\section*{Superstructure beam positions from the inverse transposed matrix}

\subsection*{Premises and conventions}

The surface lies in the plane $z=0$ and vacuum fills the side of positive $z$. In-plane vectors are written as rows of Cartesian components. The linearly independent vectors $\mathbf a_1,\mathbf a_2$ are a primitive basis of the substrate net, and $\mathbf b_1,\mathbf b_2$ are a primitive basis of the overlayer net. Stacking each pair as the rows of a $2\times2$ matrix gives $A$ and $B$, which are related by
\begin{equation}
B=GA,\qquad \mathbf b_i=\sum_j G_{ij}\,\mathbf a_j ,
\label{eq:G}
\end{equation}
where the elements of $G$ are integers and $\det G\neq0$.

Reciprocal vectors include the factor $2\pi$. The reciprocal bases, again stacked as rows, are defined by
\begin{equation}
A\,(A^{*})^{T}=2\pi I,\qquad B\,(B^{*})^{T}=2\pi I ,
\label{eq:dual}
\end{equation}
which means $\mathbf a_i\cdot\mathbf a_j^{*}=2\pi\delta_{ij}$ and $\mathbf b_i\cdot\mathbf b_j^{*}=2\pi\delta_{ij}$. The star marks a reciprocal basis and does not mean complex conjugation.

The physical premises are these.
\begin{enumerate}
\item Crystal and overlayer together are static and extend without limit along the surface. Their potential $V$ is unchanged by the translations $\mathbf b_1$ and $\mathbf b_2$, and every in-plane translation that leaves $V$ unchanged is an integer combination of these two. Displaced substrate atoms are included if they share this periodicity.
\item The electron is non-relativistic, is scattered elastically and obeys the one-particle Schr\"odinger equation. Beyond some height $z_0$ the potential is zero, so that the energy $E$ is the kinetic energy in vacuum.
\item For a given incident plane wave the scattering solution is unique.
\end{enumerate}

\subsection*{The reciprocal basis of the overlayer}

Since $\det A\neq0$ and $\det B=\det G\,\det A\neq0$, both matrices can be inverted. Equation~\eqref{eq:dual} then gives $A^{*}=2\pi(A^{-1})^{T}$ and $B^{*}=2\pi(B^{-1})^{T}$. Inserting Eq.~\eqref{eq:G}, and using the reversal of order under inversion and again under transposition, one finds
\begin{align}
B^{*}&=2\pi\left[(GA)^{-1}\right]^{T}
      =2\pi\left[A^{-1}G^{-1}\right]^{T}\nonumber\\
     &=(G^{-1})^{T}\,2\pi(A^{-1})^{T}
      =(G^{-1})^{T}A^{*}.
\label{eq:main}
\end{align}
Written out for two dimensions, this is
\begin{equation}
\begin{pmatrix}\mathbf b_1^{*}\\ \mathbf b_2^{*}\end{pmatrix}
=\frac{1}{\det G}
\begin{pmatrix}G_{22}&-G_{21}\\-G_{12}&G_{11}\end{pmatrix}
\begin{pmatrix}\mathbf a_1^{*}\\ \mathbf a_2^{*}\end{pmatrix},
\qquad \det G=G_{11}G_{22}-G_{12}G_{21}.
\label{eq:explicit}
\end{equation}

The transposition matters, as an example shows. Let $\mathbf b_1=\mathbf a_1$ and $\mathbf b_2=\mathbf a_1+2\mathbf a_2$. Equation~\eqref{eq:explicit} gives $\mathbf b_1^{*}=\mathbf a_1^{*}-\tfrac12\mathbf a_2^{*}$ and $\mathbf b_2^{*}=\tfrac12\mathbf a_2^{*}$. These satisfy $\mathbf b_2\cdot\mathbf b_1^{*}=2\pi-2\pi=0$, as required. The untransposed inverse would give $\mathbf a_1^{*}$ as its first vector, and $\mathbf b_2\cdot\mathbf a_1^{*}=2\pi$ contradicts Eq.~\eqref{eq:dual}.

The set of reciprocal vectors does not depend on which primitive basis is chosen. Another primitive basis is $B'=UB$ with an integer matrix $U$ of determinant $\pm1$. By the argument of Eq.~\eqref{eq:main}, its reciprocal basis is $(U^{-1})^{T}B^{*}$. The matrix $(U^{-1})^{T}$ also has integer elements and determinant $\pm1$, so both reciprocal bases generate the same net.

\subsection*{Fractional indices and the number of rods}

A vector of the overlayer reciprocal net is $\mathbf g=n_1\mathbf b_1^{*}+n_2\mathbf b_2^{*}$ with integers $n_1,n_2$. Through each such point runs a rod normal to the surface. Let $p_1,p_2$ be the indices of the same vector in the substrate basis, $\mathbf g=p_1\mathbf a_1^{*}+p_2\mathbf a_2^{*}$. With the row vectors $n=(n_1,n_2)$ and $p=(p_1,p_2)$, Eq.~\eqref{eq:main} gives $\mathbf g=nB^{*}=n(G^{-1})^{T}A^{*}$, hence
\begin{equation}
p^{T}=G^{-1}n^{T},\qquad n^{T}=G\,p^{T}.
\label{eq:index}
\end{equation}
A pair $(p_1,p_2)$ therefore labels a rod precisely when both components of $Gp^{T}$ are integers. Integer $p$ satisfies this condition because $G$ is an integer matrix. The substrate reciprocal net is thus contained in that of the overlayer.

Let $N$ be the number of rods in one substrate reciprocal cell
\begin{equation}
\{x\mathbf a_1^{*}+y\mathbf a_2^{*}:\ 0\le x<1,\ 0\le y<1\}.
\end{equation}
Every translate of this cell by a substrate reciprocal vector contains the same number, because such a vector maps the rod pattern onto itself. Count the rods in a disc of radius $Q$ in two ways. Substrate cells have area $|\det A^{*}|$ and hold $N$ rods each, while overlayer cells have area $|\det B^{*}|$ and hold one rod each. Cells cut by the rim change either count by an amount that grows at most in proportion to $Q$, so
\begin{equation}
\frac{N\pi Q^{2}}{|\det A^{*}|}+O(Q)=\frac{\pi Q^{2}}{|\det B^{*}|}+O(Q).
\end{equation}
Division by $\pi Q^{2}$ and the limit $Q\to\infty$ give $N=|\det A^{*}|/|\det B^{*}|$. Equation~\eqref{eq:main} gives $\det B^{*}=\det A^{*}/\det G$, and therefore
\begin{equation}
N=|\det G| .
\label{eq:count}
\end{equation}
One of these rods has integer indices, since the half-open cell contains one point of the substrate reciprocal net. The other $|\det G|-1$ are superstructure rods.

\subsection*{From rods to beams}

Let the incident wave have wave number $k=\sqrt{2m_eE}/\hbar$ and in-plane wave vector $\mathbf k_\parallel$, and let $\psi(\mathbf r,z)$ be the scattering solution, with $\mathbf r$ the in-plane position. For a translation $\mathbf t$ of the overlayer net, $\psi(\mathbf r+\mathbf t,z)$ solves the same Schr\"odinger equation, because $V$ is unchanged by $\mathbf t$. Its incident part is the original incident wave multiplied by $e^{i\mathbf k_\parallel\cdot\mathbf t}$. Linearity and uniqueness then require
\begin{equation}
\psi(\mathbf r+\mathbf t,z)=e^{i\mathbf k_\parallel\cdot\mathbf t}\,\psi(\mathbf r,z).
\end{equation}
Hence $e^{-i\mathbf k_\parallel\cdot\mathbf r}\psi$ has the periodicity of the overlayer net and can be expanded in a Fourier series. A term $e^{i\mathbf g\cdot\mathbf r}$ is compatible with that periodicity if $\mathbf g\cdot\mathbf b_j=2\pi n_j$ with integer $n_j$ for $j=1,2$. By Eq.~\eqref{eq:dual} this means $\mathbf g=n_1\mathbf b_1^{*}+n_2\mathbf b_2^{*}$, so the Fourier vectors are those of Eq.~\eqref{eq:main}:
\begin{equation}
\psi(\mathbf r,z)=\sum_{\mathbf g}\psi_{\mathbf g}(z)\,e^{i(\mathbf k_\parallel+\mathbf g)\cdot\mathbf r}.
\end{equation}

For $z>z_0$ the Schr\"odinger equation is $(\nabla^{2}+k^{2})\psi=0$. The exponentials with different $\mathbf g$ are linearly independent, so each coefficient obeys
\begin{equation}
\frac{d^{2}\psi_{\mathbf g}}{dz^{2}}+\left(k^{2}-|\mathbf k_\parallel+\mathbf g|^{2}\right)\psi_{\mathbf g}=0 .
\end{equation}
If $|\mathbf k_\parallel+\mathbf g|<k$, the scattered part is an outgoing wave $e^{i\kappa z}$ with $\kappa=(k^{2}-|\mathbf k_\parallel+\mathbf g|^{2})^{1/2}$. If $|\mathbf k_\parallel+\mathbf g|>k$, the bounded solution decays exponentially into the vacuum and carries no beam away from the surface.

At normal incidence $\mathbf k_\parallel=0$. The outgoing wave vector then has in-plane part $\mathbf g$ and length $k$, so its angle $\theta$ from the surface normal satisfies
\begin{equation}
\sin\theta=\frac{|\mathbf g|}{k}=\frac{\lambda|\mathbf g|}{2\pi},
\qquad \lambda=\frac{2\pi}{k}=\frac{h}{\sqrt{2m_eE}} .
\label{eq:angle}
\end{equation}
With $E$ in eV the wavelength is $\lambda=\sqrt{150.4/E}$~\AA. The beam leaves the surface if $|\mathbf g|<k$, that is, above the threshold energy
\begin{equation}
E_{\mathbf g}=\frac{\hbar^{2}|\mathbf g|^{2}}{2m_e},
\qquad \sin\theta=\sqrt{\frac{E_{\mathbf g}}{E}}\quad(E>E_{\mathbf g}).
\label{eq:threshold}
\end{equation}
The depth profile of $V$ does not enter Eqs.~\eqref{eq:angle} and \eqref{eq:threshold}. It affects the amplitudes $\psi_{\mathbf g}$, which periodicity alone does not determine. The rods are thus the allowed beam positions.

To turn directions into spot positions, let a spherical screen of radius $R$ be centred on the illuminated area, treated as a point, with no fields in between. The beam strikes the screen at $R$ times its unit direction vector. Viewed in parallel projection along the surface normal, the spot lies at
\begin{equation}
\mathbf X=\frac{R}{k}\,\mathbf g .
\label{eq:screen}
\end{equation}
The allowed spot positions in projection therefore form a scaled copy of the overlayer reciprocal net, cut off at $|\mathbf X|=R$.

\subsection*{The centred overlayer on a square net}

Let the substrate net be square with side $s$, so that $\mathbf a_1\cdot\mathbf a_2=0$ and $|\mathbf a_1|=|\mathbf a_2|=s$. The c$(2\times2)$ net consists of the integer combinations of $2\mathbf a_1$ and $2\mathbf a_2$, together with the same points shifted by $\mathbf a_1+\mathbf a_2$. A primitive basis is
\begin{equation}
\mathbf b_1=\mathbf a_1+\mathbf a_2,\quad
\mathbf b_2=-\mathbf a_1+\mathbf a_2,\qquad
G=\begin{pmatrix}1&1\\-1&1\end{pmatrix},\quad \det G=2 .
\end{equation}
It generates the whole net, since $\mathbf b_1-\mathbf b_2=2\mathbf a_1$, $\mathbf b_1+\mathbf b_2=2\mathbf a_2$, and $\mathbf b_1$ itself is the centring translation. It generates nothing else, because $\mathbf b_1$ and $\mathbf b_2$ both belong to the net. Equation~\eqref{eq:explicit} gives
\begin{equation}
\mathbf b_1^{*}=\tfrac12(\mathbf a_1^{*}+\mathbf a_2^{*}),\qquad
\mathbf b_2^{*}=\tfrac12(-\mathbf a_1^{*}+\mathbf a_2^{*}),
\end{equation}
and Eq.~\eqref{eq:index} becomes
\begin{equation}
p_1=\tfrac12(n_1-n_2),\qquad p_2=\tfrac12(n_1+n_2).
\label{eq:halves}
\end{equation}
Since $n_1-n_2$ and $n_1+n_2$ are both even or both odd, $p_1$ and $p_2$ are either both integers or both half-integers. The two rods per substrate cell required by Eq.~\eqref{eq:count} are $(0,0)$ and $(\tfrac12,\tfrac12)$. The position $(\tfrac12,0)$ is forbidden: its phase under the translation $\mathbf a_1+\mathbf a_2$ is $e^{i\pi}=-1$, whereas periodicity requires $+1$.

For the square net $|\mathbf a_1^{*}|=|\mathbf a_2^{*}|=2\pi/s$, and Eq.~\eqref{eq:halves} yields
\begin{equation}
|\mathbf g|^{2}=\left(\frac{2\pi}{s}\right)^{2}(p_1^{2}+p_2^{2})
=\frac{2\pi^{2}}{s^{2}}(n_1^{2}+n_2^{2}).
\label{eq:square}
\end{equation}
The four shortest non-zero vectors have $n_1^{2}+n_2^{2}=1$ and are the half-order vectors $(\pm\tfrac12,\pm\tfrac12)$, with the two signs independent. Their length and threshold are
\begin{equation}
g_{1/2}=\frac{\sqrt2\,\pi}{s},\qquad
E_{1/2}=\frac{\hbar^{2}g_{1/2}^{2}}{2m_e}=\frac{h^{2}}{4m_es^{2}} .
\label{eq:half}
\end{equation}
The next four have $n_1^{2}+n_2^{2}=2$. They are the integer-order vectors $(\pm1,0)$ and $(0,\pm1)$, with threshold $2E_{1/2}$. For $E_{1/2}<E<2E_{1/2}$ the allowed beams are therefore the specular one and the four half-order ones.

A direct-space argument confirms the half-order angle. The vectors $\mathbf b_1$ and $\mathbf b_2$ are perpendicular and have length $\sqrt2\,s$, so the overlayer consists of parallel rows a distance $d=\sqrt2\,s$ apart. Waves from neighbouring rows differ in path by $d\sin\theta$, and first-order reinforcement requires $d\sin\theta=\lambda$. Inserting $g_{1/2}=2\pi/d$ in Eq.~\eqref{eq:angle} gives the same condition.

\subsection*{Numerical illustration: Ni(100)-c$(2\times2)$-S}

The surface is modelled as a square Ni net with an assumed side $s=2.5$~\AA\ and one S atom in each primitive c$(2\times2)$ cell. That cell has twice the substrate cell area, so there is one S atom for every two substrate cells. The results below belong to this model. Electrons arrive at normal incidence with $E=40$~eV, and the screen has radius $R=70$~mm.

Equation~\eqref{eq:angle} gives $\lambda=1.94$~\AA\ and $k=3.24$~\AA$^{-1}$. Equation~\eqref{eq:half} gives $g_{1/2}=1.78$~\AA$^{-1}$ and $E_{1/2}=12.0$~eV. The thresholds and positions follow from Eqs.~\eqref{eq:threshold}, \eqref{eq:screen} and \eqref{eq:square}:
\begin{center}
\begin{tabular}{lccc}
Beams & Threshold (eV) & $\theta$ (degrees) & $|\mathbf X|$ (mm)\\
\hline
$(\pm\frac12,\pm\frac12)$ & 12.0 & 33.3 & 38.4\\
$(\pm1,0)$, $(0,\pm1)$ & 24.1 & 50.9 & 54.3\\
$(\pm1,\pm1)$ & 48.1 & none & none
\end{tabular}
\end{center}

The $(\pm1,\pm1)$ beams have $n_1^{2}+n_2^{2}=4$, the next value after 2 that a sum of two squares can take. Their threshold lies above the beam energy, so they and all longer vectors give decaying waves. Nine beams are allowed: the specular beam, four of integer order and four of half order. The half-order spots lie along the diagonals of the substrate reciprocal net, at $\theta=33.3^{\circ}$ from the surface normal and 38.4~mm from the specular spot in projection.

The lengths $|\mathbf g|$ of the three sets of vectors in the table are compared with the wave number $k$ as the electron energy varies, at normal incidence and with $s=2.5$~\AA\ held fixed. Each set gives outgoing beams only where its curve lies below $|\mathbf g|/k=1$, and there the ordinate equals $\sin\theta$, so the spots move towards the specular beam as the energy rises. At 40~eV the half-order and first integer-order curves are below this line, while that of $(\pm1,\pm1)$ is still above it.

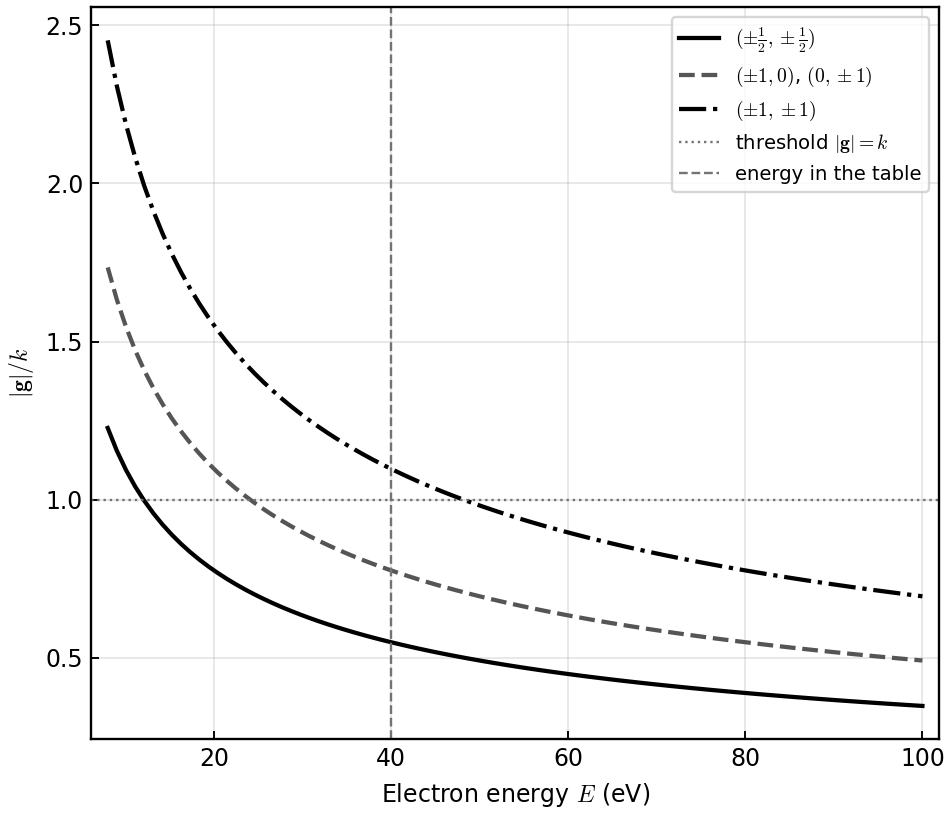

